# The delay floor of equal lines and spaces, inferred from a thickness series

## Problem

A model of aluminium wiring in SiO₂ consists of long parallel lines of rectangular section, with width $w$, thickness $t$ and pitch $p=$ 1000 nm. The gap between neighbours is $p-w$. The model rests on four premises.

1. The metal fills the whole section and has a uniform resistivity $\rho$, independent of $w$ and $t$.
2. The dielectric has a uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. One conducting plane lies at distance $h$ above the top faces of the lines, and another at distance $h$ below their bottom faces.
3. Each face of a line forms a parallel-plate capacitor with the conductor opposite it, and fringing fields are left out. The planes and both neighbours are held at fixed potential, so each capacitance counts once.
4. The parameters $\rho$, $\varepsilon$ and $h$ are unknown and are the same for all samples.

Let $r$ and $c$ be the resistance and capacitance per unit length, and write $y=rc$. The readings below were made for the exercise and rounded as data are. The values inferred from them belong to the model and are not properties of real aluminium or SiO₂.

| Sample | $w$ (nm) | $t$ (nm) | $y$ (ps/mm²) |
|---|---|---|---|
| 1 | 500 | 250 | 21.2 |
| 2 | 500 | 400 | 16.4 |
| 3 | 500 | 500 | 15.0 |
| 4 | 500 | 800 | 12.7 |
| 5 | 500 | 1000 | 11.7 |
| 6 | 300 | 500 | 16.5 |
| 7 | 700 | 500 | 16.6 |

Each reading of $y$ has an independent Gaussian error of standard deviation $\sigma=$ 0.1 ps/mm², rounding included. A separate reading on sample 3 gives $r_3=$ 122 Ω/mm, with an independent error $\sigma_r=$ 1 Ω/mm. The dimensions are taken as free of error, except for the widths in part (e). Quoted errors are standard deviations, propagated to first order.

**(a)** Derive $y(w,t)$. Find the best width at fixed pitch and the floor that added thickness cannot pass.

**(b)** Infer the floor and its error from samples 1 to 5.

**(c)** Infer $\rho\varepsilon$ and $h$, with their errors.

**(d)** Separate $\rho$ from $\varepsilon_r$.

**(e)** Find how errors common to all samples carry through. Use samples 6 and 7 to test the model and to estimate a common width error.

**(f)** Decide whether the targets $y_A=$ 10.0 ps/mm² and $y_B=$ 8.0 ps/mm² can be reached at this pitch.

## Solution

### (a) Best width and floor

The conducting section is $wt$. The two horizontal faces each contribute $\varepsilon w/h$ to the capacitance per unit length, and the two side faces each contribute $\varepsilon t/(p-w)$. Hence

$$
r=\frac{\rho}{wt},\qquad c=2\varepsilon\left(\frac{w}{h}+\frac{t}{p-w}\right),
$$

and their product is

$$
y=2\rho\varepsilon\left[\frac{1}{ht}+\frac{1}{w(p-w)}\right]. \tag{1}
$$

The width cancels from the plane term, because widening a line raises its capacitance to the planes by the factor by which it lowers the resistance. The thickness cancels from the neighbour term in the same way.

Introduce $x=p/t>0$ and $u=2w/p-1$, with $|u|<1$. Then $w(p-w)=p^2(1-u^2)/4$, and (1) becomes

$$
y=Bx+\frac{F}{1-u^2},\qquad F=\frac{8\rho\varepsilon}{p^2},\qquad B=\frac{2\rho\varepsilon}{hp}. \tag{2}
$$

At fixed $p$, $h$ and $t$, the second term is least at $u=0$. **The best width is $w=p/2$, equal line and space**, whatever the thickness. Moreover,

$$
y-F=Bx+\frac{Fu^2}{1-u^2}>0
$$

for every width and every finite thickness. At $u=0$ the difference tends to zero as $t\to\infty$, so **the floor is $F=8\rho\varepsilon/p^2$**.

At $w=p/2$ the aspect ratio is $A=t/w=2t/p$, and (2) reads

$$
y=F\left(1+\frac{A_0}{A}\right),\qquad A_0=\frac{p}{2h}=\frac{2B}{F}. \tag{3}
$$

Each doubling of the aspect ratio halves the excess over the floor.

For a line of length $L$ with an ideal source and an open far end, the element $r\,dz$ at position $z$ charges the capacitance $c(L-z)$ beyond it. The Elmore delay is therefore

$$
\tau=\int_0^L rc\,(L-z)\,dz=\frac{yL^2}{2},
$$

and its floor is $FL^2/2$.

### (b) The floor from the thickness series

Samples 1 to 5 have $u=0$, so they follow the straight line $y=F+Bx$. The floor is its intercept. Since the $N=5$ errors are equal and independent, we minimise the unweighted sum $\sum e_i^2$ of the residuals $e_i=y_i-F-Bx_i$.

Setting the derivatives with respect to $F$ and $B$ to zero gives $\sum e_i=0$ and $\sum x_ie_i=0$. Let bars denote means over the five samples, and put $S=\sum(x_i-\bar x)^2$. The solution is linear in the readings:

$$
B=\sum b_iy_i,\qquad b_i=\frac{x_i-\bar x}{S},
$$

$$
F=\bar y-B\bar x=\sum f_iy_i,\qquad f_i=\frac1N-\bar x\,b_i. \tag{4}
$$

Independent errors give $\sigma_B^2=\sigma^2\sum b_i^2$, $\sigma_F^2=\sigma^2\sum f_i^2$ and the covariance $C_{FB}=\sigma^2\sum f_ib_i$. With $\sum b_i=0$ and $\sum b_i^2=1/S$, these become

$$
\sigma_B^2=\frac{\sigma^2}{S},\qquad
\sigma_F^2=\sigma^2\left(\frac1N+\frac{\bar x^2}{S}\right),\qquad
C_{FB}=-\frac{\sigma^2\bar x}{S}. \tag{5}
$$

The covariance is negative because the fitted line passes through $(\bar x,\bar y)$ with $\bar x>0$: an error that steepens the line lowers its intercept.

The data give $\bar x=$ 2.15, $S=$ 5.70 and $\bar y=$ 15.40 ps/mm². The results are

- $F=$ **8.68 ± 0.10 ps/mm²**,
- $B=$ **3.127 ± 0.042 ps/mm²**,

with a correlation coefficient $C_{FB}/(\sigma_F\sigma_B)=$ -0.90.

| Sample | $x_i$ | Fitted $y$ (ps/mm²) | $e_i$ (ps/mm²) |
|---|---|---|---|
| 1 | 4.00 | 21.19 | 0.01 |
| 2 | 2.50 | 16.49 | -0.09 |
| 3 | 2.00 | 14.93 | 0.07 |
| 4 | 1.25 | 12.59 | 0.11 |
| 5 | 1.00 | 11.80 | -0.10 |

The residuals give $\chi^2=\sum e_i^2/\sigma^2=$ 3.8. For $N-2=3$ degrees of freedom, the chi-squared distribution has mean 3 and standard deviation $\sqrt6$. The value found lies within one standard deviation of that mean, so the readings are consistent with the straight line.

For a length $L=$ 1 mm, the floor of the Elmore delay is 4.34 ± 0.05 ps.

### (c) The product $\rho\varepsilon$ and the plane distance

Inverting the definitions in (2) gives

$$
\rho\varepsilon=\frac{Fp^2}{8},\qquad h=\frac{pF}{4B}. \tag{6}
$$

The product is $\rho\varepsilon=$ **1.08 × 10⁻¹⁸ s**. It has the relative error of $F$, which is 1.2 %.

The distance $h$ depends on both fitted coefficients. Small errors $\Delta F$ and $\Delta B$ change it by $\Delta h/h=\Delta F/F-\Delta B/B$. Squaring and averaging gives

$$
\left(\frac{\sigma_h}{h}\right)^2=\frac{\sigma_F^2}{F^2}+\frac{\sigma_B^2}{B^2}-\frac{2C_{FB}}{FB}. \tag{7}
$$

Thus $h=$ **694 ± 17 nm**, a relative error of 2.4 %. The last term of (7) is positive, since errors of opposite sign in $F$ and $B$ reinforce each other in the ratio. Dropping it would understate the error as 1.8 %.

By (3), the plane and neighbour terms are equal at the aspect ratio $A_0=$ 0.72, which has the same relative error as $h$. Sample 5 has $A=$ 2.0. Its plane term makes up 26 % of its fitted $y$, and no further thickness can remove more than that share.

### (d) Separating resistivity and permittivity

Equation (1) is unchanged by the replacement $\rho\to\lambda\rho$, $\varepsilon\to\varepsilon/\lambda$ for any $\lambda>0$. Readings of $y$ therefore cannot separate the two factors, however many are taken. The resistance reading does so, because it does not contain $\varepsilon$. With $w=p/2$,

$$
\rho=\frac{r_3\,p\,t_3}{2},\qquad
\varepsilon_r=\frac{Fp^2}{8\rho\varepsilon_0}=\frac{Fp}{4\varepsilon_0r_3t_3}. \tag{8}
$$

The errors of $F$ and $r_3$ are independent, so

$$
\frac{\sigma_\rho}{\rho}=\frac{\sigma_r}{r_3},\qquad
\left(\frac{\sigma_{\varepsilon_r}}{\varepsilon_r}\right)^2=\frac{\sigma_F^2}{F^2}+\frac{\sigma_r^2}{r_3^2}. \tag{9}
$$

The model's resistivity is $\rho=$ **3.05 × 10⁻⁸ Ω m**, with a relative error of 0.82 %. Its relative permittivity is $\varepsilon_r=$ **4.02 ± 0.06**, a relative error of 1.4 %.

### (e) Common errors and the width test

**Common gain.** If every reading of $y$ is multiplied by $1+\gamma$, then (4) multiplies both $F$ and $B$ by that factor. By (6) and (8), the inferred $\varepsilon_r$ acquires the same factor, while $h$ and $\rho$ are unchanged.

**Common offset.** If a constant $y_0$ is added to every reading, it passes wholly into $F$, because $\sum f_i=1$ and $\sum b_i=0$. The inferred $h$ and $\varepsilon_r$ are multiplied by $1+y_0/F$. The residuals stay the same, so the $\chi^2$ of part (b) cannot reveal this error.

**Common width error.** Suppose that every line is wider than listed by $d$, at unchanged pitch, and put $\beta=2d/p$. Samples 1 to 5 then have $u=\beta$. By (2) they still follow a straight line of slope $B$, but its intercept is $F/(1-\beta^2)$. The true width of sample 3 is $(1+\beta)p/2$. Equations (6) and (8) then return the apparent values

$$
F_{\rm app}=\frac{F}{1-\beta^2},\qquad h_{\rm app}=\frac{h}{1-\beta^2},
$$

$$
\rho_{\rm app}=\frac{\rho}{1+\beta},\qquad \varepsilon_{\rm app}=\frac{\varepsilon}{1-\beta}. \tag{10}
$$

The floor and the plane distance are affected at second order in $\beta$, because $y$ is stationary at equal line and space. The resistivity and permittivity are affected at first order, in opposite directions.

**Test of the width dependence.** Samples 6 and 7 were not used in the fit. They have $u=\beta-u_0$ and $u=\beta+u_0$, with $u_0=$ 0.4. By (2), the mean of their $y$ values is even in $\beta$. To first order in $\beta$ it is therefore predicted to be

$$
y_{\rm pred}=Bx_3+gF,\qquad g=\frac{1}{1-u_0^2},
$$

with variance

$$
\sigma_{\rm pred}^2=x_3^2\sigma_B^2+g^2\sigma_F^2+2gx_3C_{FB}.
$$

The prediction is 16.58 ± 0.06 ps/mm². The mean of the two readings is 16.55 ps/mm², with error $\sigma/\sqrt2$. The two values agree within their combined error of 0.09 ps/mm². Both readings exceed that of sample 3, as the minimum at $w=p/2$ requires.

**Estimate of the width error.** The difference of the two readings is odd in $\beta$:

$$
y_7-y_6=\frac{F}{1-(u_0+\beta)^2}-\frac{F}{1-(u_0-\beta)^2}
=\frac{4Fu_0}{(1-u_0^2)^2}\,\beta+O(\beta^3).
$$

To first order in $\beta$ and in the data errors,

$$
\beta=\frac{(1-u_0^2)^2}{4Fu_0}\,(y_7-y_6),\qquad
\sigma_\beta=\frac{(1-u_0^2)^2}{4Fu_0}\,\sqrt2\,\sigma. \tag{11}
$$

The error of $F$ enters multiplied by $\beta$ and so drops out at this order. The result is $d=$ **2.5 ± 3.6 nm**, within one standard deviation of zero.

If $\beta$ is kept as a free parameter, (10) corrects the resistivity to 3.07 × 10⁻⁸ Ω m and the relative permittivity to 4.00. The estimate (11) draws its error from two readings that enter neither $F$ nor $r_3$, so $\sigma_\beta^2$ adds to both relative variances from (9). The relative errors become 1.1 % for $\rho$ and 1.6 % for $\varepsilon_r$.

Even at $|\beta|+2\sigma_\beta$, the correction to the floor is 0.038 %, less than a tenth of its statistical error. Part (f) therefore uses the fit of part (b).

### (f) The two targets

**Target $y_A$.** This target lies above the floor. The least thickness that reaches it belongs to $w=p/2$, since any other width raises the neighbour term. With the four premises kept up to that thickness, solving $y_A=F+Bx_A$ gives

$$
t_A=\frac{p}{x_A}=\frac{pB}{y_A-F}.
$$

Errors in the coefficients change it by

$$
\frac{\Delta t_A}{t_A}=\frac{\Delta B}{B}+\frac{\Delta F}{y_A-F}=\frac{\Delta F+x_A\,\Delta B}{y_A-F}.
$$

By (5), the numerator has variance $\sigma^2[1/N+(x_A-\bar x)^2/S]$, so

$$
\frac{\sigma_{t_A}}{t_A}=\frac{\sigma}{y_A-F}\sqrt{\frac1N+\frac{(x_A-\bar x)^2}{S}}. \tag{12}
$$

The required thickness is $t_A=$ **2363 ± 152 nm**, an aspect ratio of 4.7 ± 0.3. Its relative error, 6.4 %, is more than five times that of the floor. Both $t_A$ and the relative error (12) grow without bound as the target approaches $F$ from above.

**Target $y_B$.** This target lies below the inferred floor by 6.7 times $\sigma_F$. At that level of significance, **no width and no thickness reach it at the given pitch**.

The fitted $y$ flattens toward the floor $F=$ 8.68 ps/mm² as the lines thicken, crossing $y_A$ well beyond the thickest sample and never reaching $y_B$. The curve is $y=F+Bp/t$ on a logarithmic thickness axis, at $w=p/2$ and $p=$ 1000 nm, and the points are the readings of samples 1 to 5.

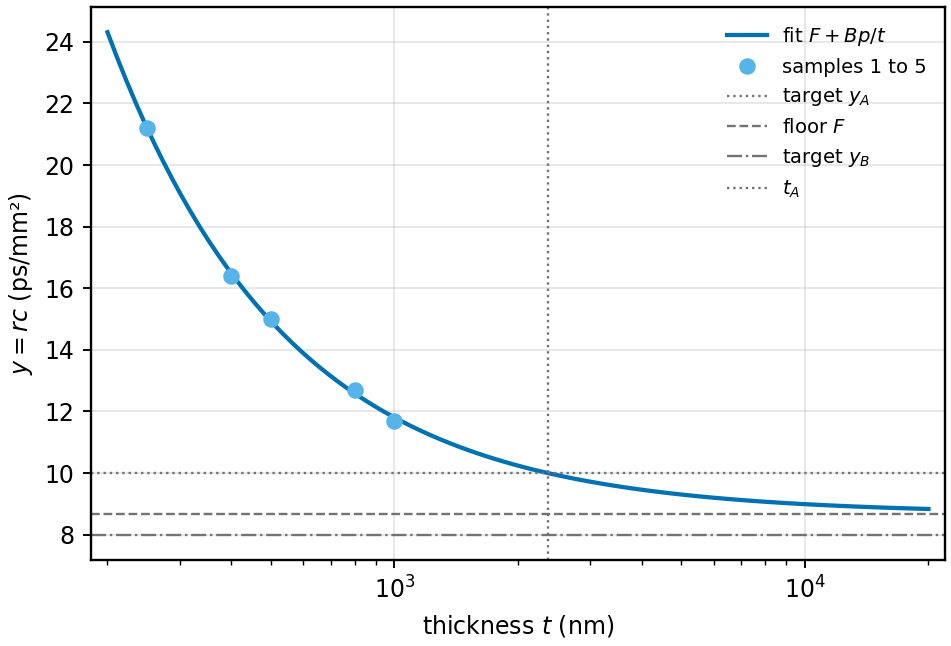

The floor itself has to be lowered, so that $8\rho\varepsilon/p^2<y_B$. At the given pitch, $\rho\varepsilon$ must fall by more than 7.8 %. With $\rho\varepsilon$ unchanged, the pitch must instead exceed $p\sqrt{F/y_B}$. This bound has half the relative error of $F$ and equals **1041 ± 6 nm**.